# Why is the enthalpy gap between two fluorine cleaning gases the same for every deposit?

I am comparing two gases for removing silicon nitride from a chamber wall. One is SF₆, which I take to leave as SF₄. The other is NF₃, which I take to leave as N₂. In both cases the nitride ends as SiF₄ and N₂.

My working formula for the reaction enthalpy per F atom transferred is

$$
\frac{h(\text{residue})-h(\text{donor})}{m}+\frac{h(\text{products})-h(\text{deposit})}{n},
$$

where $h$ is the enthalpy of formation, $m$ is the number of F atoms the gas gives and $n$ is the number the deposit takes up. How does this follow from the balances? Under which conditions is the difference between two gases independent of the deposit? And what does it give for SF₆ against NF₃ on silicon nitride?

---

## Answer

The formula follows from the fluorine balance and the additivity of enthalpy. It is a sum of one term for the gas and one for the deposit. When two gases are compared on the same deposit, the deposit term cancels, provided that each gas keeps its residue and each deposit keeps its products. The derivation below shows where each condition enters.

### Premises and conventions

Label the gases by $i$ and the deposits by $j$. One formula unit of donor $D_i$ gives $m_i$ fluorine atoms and leaves the residue $R_i$. One formula unit of deposit $S_j$ takes up $n_j$ fluorine atoms and becomes the product set $P_j$:

$$
D_i\rightarrow R_i+m_i\,\mathrm F,\qquad S_j+n_j\,\mathrm F\rightarrow P_j .
$$

These two lines are bookkeeping for the atoms. They make no claim about the mechanism. $R_i$ and $P_j$ may each contain several species, with fractional coefficients. For example, the residue of one NF₃ is $\tfrac12\mathrm N_2$.

The premises are:

1. Reactants and products are compared at the same temperature $T$ and the same standard pressure.
2. Gases are ideal, and condensed phases are pure and separate. The enthalpy of a collection of species is then the sum of amount times molar enthalpy.
3. Every fluorine atom counted in $m_i$ ends in the products of the deposit. Fluorine that leaves as F₂ or stays bound to the donor's backbone is counted in $R_i$, not in $m_i$.
4. The residue $R_i$ is the same on every deposit compared.
5. The products $P_j$ are the same for every gas compared.

$H(X)$ is the molar enthalpy of $X$, and $h(X)$ is its standard enthalpy of formation from the elements in their reference states. For a set of species, both symbols mean the sum weighted with the coefficients in the set. A negative reaction enthalpy means that heat is released at constant pressure. All reaction enthalpies below refer to one mole of transferred F atoms unless another basis is named. Division by Avogadro's constant converts them to one atom.

### Step 1: the fluorine balance fixes the amounts

Let $x$ moles of donor and $y$ moles of deposit react. The donor gives $m_i x$ moles of F atoms, and the deposit takes up $n_j y$. By premise 3 these are equal, and the chosen basis sets both to one mole:

$$
m_i x=n_j y=1\ \text{mol}.
$$

Hence $x=(1/m_i)$ mol and $y=(1/n_j)$ mol. Adding the two bookkeeping lines with these weights removes the free F atoms and gives the reaction

$$
\frac1{m_i}D_i+\frac1{n_j}S_j\rightarrow\frac1{m_i}R_i+\frac1{n_j}P_j. \tag{1}
$$

If the same species occurs in $R_i$ and in $P_j$, its two coefficients add. This happens with NF₃ on a nitride, where both sets contain N₂. The enthalpy is linear in the amounts, so keeping the two contributions apart changes nothing in the total.

### Step 2: molar enthalpies become formation enthalpies

By premise 2, the enthalpy of reaction (1) is

$$
\Delta H_{ij}=\frac{H(R_i)-H(D_i)}{m_i}+\frac{H(P_j)-H(S_j)}{n_j}. \tag{2}
$$

Let $N_e(X)$ be the number of atoms of element $e$ in $X$, and let $H_e$ be the enthalpy of that element in its reference state, per mole of atoms. The definition of the formation enthalpy is

$$
H(X)=h(X)+\sum_e N_e(X)\,H_e .
$$

The donor and its residue differ by $m_i$ fluorine atoms and agree in all other elements. The products and the deposit differ by $n_j$ fluorine atoms and agree in all other elements. Therefore

$$
H(R_i)-H(D_i)=h(R_i)-h(D_i)-m_iH_{\mathrm F},
$$

$$
H(P_j)-H(S_j)=h(P_j)-h(S_j)+n_jH_{\mathrm F}.
$$

Divide the first line by $m_i$ and the second by $n_j$, then add. The reference terms are $-H_{\mathrm F}$ and $+H_{\mathrm F}$, and they cancel. What remains is

$$
\boxed{\;\Delta H_{ij}=\frac{h(R_i)-h(D_i)}{m_i}+\frac{h(P_j)-h(S_j)}{n_j}\;} \tag{3}
$$

This is the formula in the question.

### Step 3: one term for the gas, one for the deposit

Define

$$
d_i=\frac{h(R_i)-h(D_i)}{m_i},\qquad a_j=\frac{h(P_j)-h(S_j)}{n_j}. \tag{4}
$$

Then

$$
\Delta H_{ij}=d_i+a_j. \tag{5}
$$

By premise 4, $d_i$ carries no dependence on the deposit. By premise 5, $a_j$ carries no dependence on the gas.

Each term is itself a reaction enthalpy. Since $h(\mathrm F_2)=0$ by the convention for elements, $d_i$ belongs to

$$
\frac1{m_i}D_i\rightarrow\frac1{m_i}R_i+\frac12\mathrm F_2,
$$

and $a_j$ belongs to

$$
\frac1{n_j}S_j+\frac12\mathrm F_2\rightarrow\frac1{n_j}P_j .
$$

So $d_i$ is the enthalpy needed to release one mole of F atoms as F₂. F₂ itself, used up completely, has $d=0$ and is the zero of the scale. A gas with a larger $d_i$ holds its transferable fluorine more tightly in terms of enthalpy, and its reaction with a given deposit releases less heat per F atom or absorbs more.

### Step 4: the deposit cancels from the difference

Take gases 1 and 2 on the same deposit $j$. From (5),

$$
\Delta H_{1j}-\Delta H_{2j}=(d_1+a_j)-(d_2+a_j)=d_1-d_2,
$$

or, written out,

$$
\boxed{\;\Delta H_{1j}-\Delta H_{2j}=\frac{h(R_1)-h(D_1)}{m_1}-\frac{h(R_2)-h(D_2)}{m_2}\;} \tag{6}
$$

No quantity on the right refers to the deposit, so the difference is the same for every deposit that meets the premises. The order of the gases by reaction enthalpy per F atom is therefore also the same.

The sign of each reaction enthalpy can still depend on the deposit. Suppose $d_1>d_2$. For a deposit with

$$
-d_1<a_j<-d_2,
$$

the left inequality gives $\Delta H_{1j}>0$ and the right one gives $\Delta H_{2j}<0$. Gas 1 then absorbs heat and gas 2 releases it. For $a_j<-d_1$, both release heat.

### Step 5: why the basis is one F atom

Per formula unit of deposit, (5) is multiplied by $n_j$, and the difference becomes

$$
n_j(d_1-d_2).
$$

It now depends on the deposit through the number of F atoms taken up.

Per formula unit of gas, each reaction enthalpy is multiplied by its own $m_i$. The difference becomes

$$
m_1(d_1+a_j)-m_2(d_2+a_j)=m_1d_1-m_2d_2+(m_1-m_2)a_j. \tag{7}
$$

The deposit term survives when $m_1\ne m_2$. For SF₆ going to SF₄, $m=2$, and for NF₃ going to N₂, $m=3$. Per molecule of gas, the comparison between these two therefore contains $-a_j$ and changes with the deposit. Per F atom, it does not.

### Step 6: how far the scale is fixed

Suppose other numbers $d_i'$ and $a_j'$ reproduce all the same reaction enthalpies, $d_i'+a_j'=d_i+a_j$. Then

$$
d_i'-d_i=a_j-a_j' .
$$

The left side does not depend on $j$, and the right side does not depend on $i$. Both therefore equal one constant $c$, so that

$$
d_i'=d_i+c,\qquad a_j'=a_j-c .
$$

The zero of the donor scale is a choice, while the differences $d_1-d_2$ are fixed. Choosing $c=h(\mathrm F)$, the formation enthalpy of gaseous F atoms, refers the scale to atomic fluorine instead of F₂. The new $d_i'$ is the enthalpy of releasing one mole of F as free atoms. Equation (6) is unchanged.

The scale also extends to gas mixtures. Let a share $w_i$ of the transferred F atoms come from donor $i$, with $\sum_i w_i=1$. The amount of donor $i$ is then $w_i/m_i$ per transferred F atom, and the same steps give

$$
\Delta H_j=\sum_i w_i d_i+a_j .
$$

The weights are shares of fluorine atoms delivered, not mole fractions of the feed.

### Step 7: why the residue must be named

Let a donor $D$ first give $m$ atoms and leave $R$, and let $R$ then give $m'$ more and leave $R'$. The two stages have

$$
d=\frac{h(R)-h(D)}{m},\qquad d'=\frac{h(R')-h(R)}{m'} .
$$

In the sum $md+m'd'$ the intermediate $h(R)$ cancels. The donor term of the whole path is

$$
d_{\text{tot}}=\frac{h(R')-h(D)}{m+m'}=\frac{md+m'd'}{m+m'},
$$

and it differs from that of the first stage by

$$
d_{\text{tot}}-d=\frac{m'}{m+m'}\,(d'-d). \tag{8}
$$

Suppose the gas stops at $R$ on one deposit and goes on to $R'$ on another. The difference from a second gas with a fixed residue then changes by the amount (8) between the two deposits. It stays the same if and only if $d'=d$. This is why premise 4 is needed, and why an entry on the scale belongs to a pair such as SF₆/SF₄, not to SF₆ alone.

### Step 8: other temperatures

Let $C_X$ be the molar heat capacity of $X$ at constant pressure, summed over the set where $X$ is a set. Assume that no species changes phase between $T_0$ and $T$. Since $dH(X)/dT=C_X$, equation (2) gives

$$
\frac{d\,\Delta H_{ij}}{dT}=\frac{C_{R_i}-C_{D_i}}{m_i}+\frac{C_{P_j}-C_{S_j}}{n_j}.
$$

The second fraction is the same for both gases. Subtracting and integrating gives

$$
(d_1-d_2)_T=(d_1-d_2)_{T_0}+\int_{T_0}^{T}\left[\frac{C_{R_1}-C_{D_1}}{m_1}-\frac{C_{R_2}-C_{D_2}}{m_2}\right]dT' .
$$

The value of the difference can change with temperature, but at each temperature it is free of the deposit. For heat capacities of the form $C_X=\alpha_X+\beta_XT$, the integral equals

$$
A\,(T-T_0)+\tfrac12B\,(T^2-T_0^2),
$$

where

$$
A=\frac{\alpha_{R_1}-\alpha_{D_1}}{m_1}-\frac{\alpha_{R_2}-\alpha_{D_2}}{m_2},
$$

and $B$ is the same combination of the $\beta_X$.

### Numerical illustration: SF₆/SF₄ against NF₃/N₂ on silicon nitride

Take stoichiometric Si₃N₄ as the deposit. It takes up $n=12$ fluorine atoms:

$$
\mathrm{Si_3N_4}+12\,\mathrm F\rightarrow3\,\mathrm{SiF_4}+2\,\mathrm N_2 .
$$

With $m=2$ for SF₆ and $m=3$ for NF₃, equation (1) multiplied by 12 gives

$$
6\,\mathrm{SF_6}+\mathrm{Si_3N_4}\rightarrow6\,\mathrm{SF_4}+3\,\mathrm{SiF_4}+2\,\mathrm N_2,
$$

$$
4\,\mathrm{NF_3}+\mathrm{Si_3N_4}\rightarrow3\,\mathrm{SiF_4}+4\,\mathrm N_2 .
$$

In the second reaction, two of the four N₂ come from the gas and two from the nitride.

The formation enthalpies below are assumed, rounded parameters of a model system at 298.15 K. The results are therefore those of the model.

| Species | Assumed $h$ in kJ/mol |
|---|---:|
| SF₆ (gas) | −1220 |
| SF₄ (gas) | −760 |
| NF₃ (gas) | −130 |
| SiF₄ (gas) | −1600 |
| Si₃N₄ (solid) | −800 |

N₂ has $h=0$ by convention. The donor terms follow from (4):

- For SF₆ to SF₄, $d_1=[h(\mathrm{SF_4})-h(\mathrm{SF_6})]/2$, which is 230.0 kJ per mole of F.
- For NF₃ to N₂, $d_2=-h(\mathrm{NF_3})/3$, which is 43.3 kJ per mole of F.

The nitride term is $a=[3h(\mathrm{SiF_4})-h(\mathrm{Si_3N_4})]/12$, which is -333.3 kJ per mole of F.

To see the cancellation, use crystalline silicon in its reference state as a second deposit. It has $h=0$, takes up $n=4$ atoms and becomes SiF₄, so it needs no further parameter. Its term is $h(\mathrm{SiF_4})/4$, or -400.0 kJ per mole of F. Adding the terms gives the following reaction enthalpies, in kJ per mole of transferred F atoms:

| Deposit | SF₆ to SF₄ | NF₃ to N₂ | Difference |
|---|---:|---:|---:|
| Si₃N₄ | -103.3 | -290.0 | 186.7 |
| Si | -170.0 | -356.7 | 186.7 |

All four reactions release heat in the model, and the difference is the same in both rows. It also does not depend on the assumed value for the nitride: raising $h(\mathrm{Si_3N_4})$ by $\delta$ lowers both entries in its row by $\delta/12$.

The reaction enthalpy $\Delta H_{ij}$ per mole of transferred F atoms is plotted against the deposit term $a_j$, with the donor terms held at $d_1=$ 230.0 kJ/mol for SF₆ to SF₄ and $d_2=$ 43.3 kJ/mol for NF₃ to N₂. The two lines are parallel, so their vertical distance is the same at the marked positions of Si₃N₄ and Si as everywhere else. Between their zero crossings, at $a_j=-d_1$ and $a_j=-d_2$, the reaction with SF₆ absorbs heat while that with NF₃ releases it.

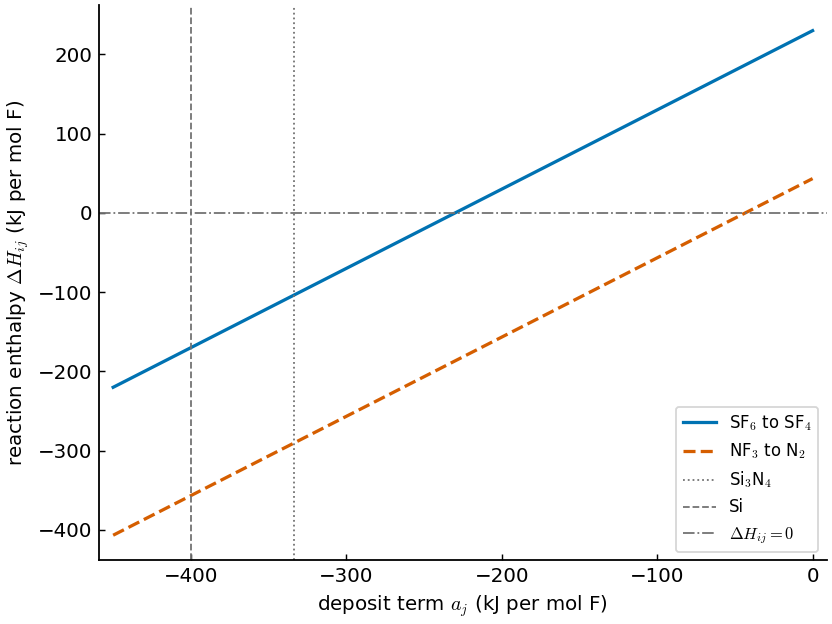

Per mole of Si₃N₄ removed, the reaction enthalpies are -1240.0 kJ with SF₆ and -3480.0 kJ with NF₃. Per mole of F transferred to the nitride, the model's NF₃ releases 186.7 kJ more heat than its SF₆ reduced to SF₄.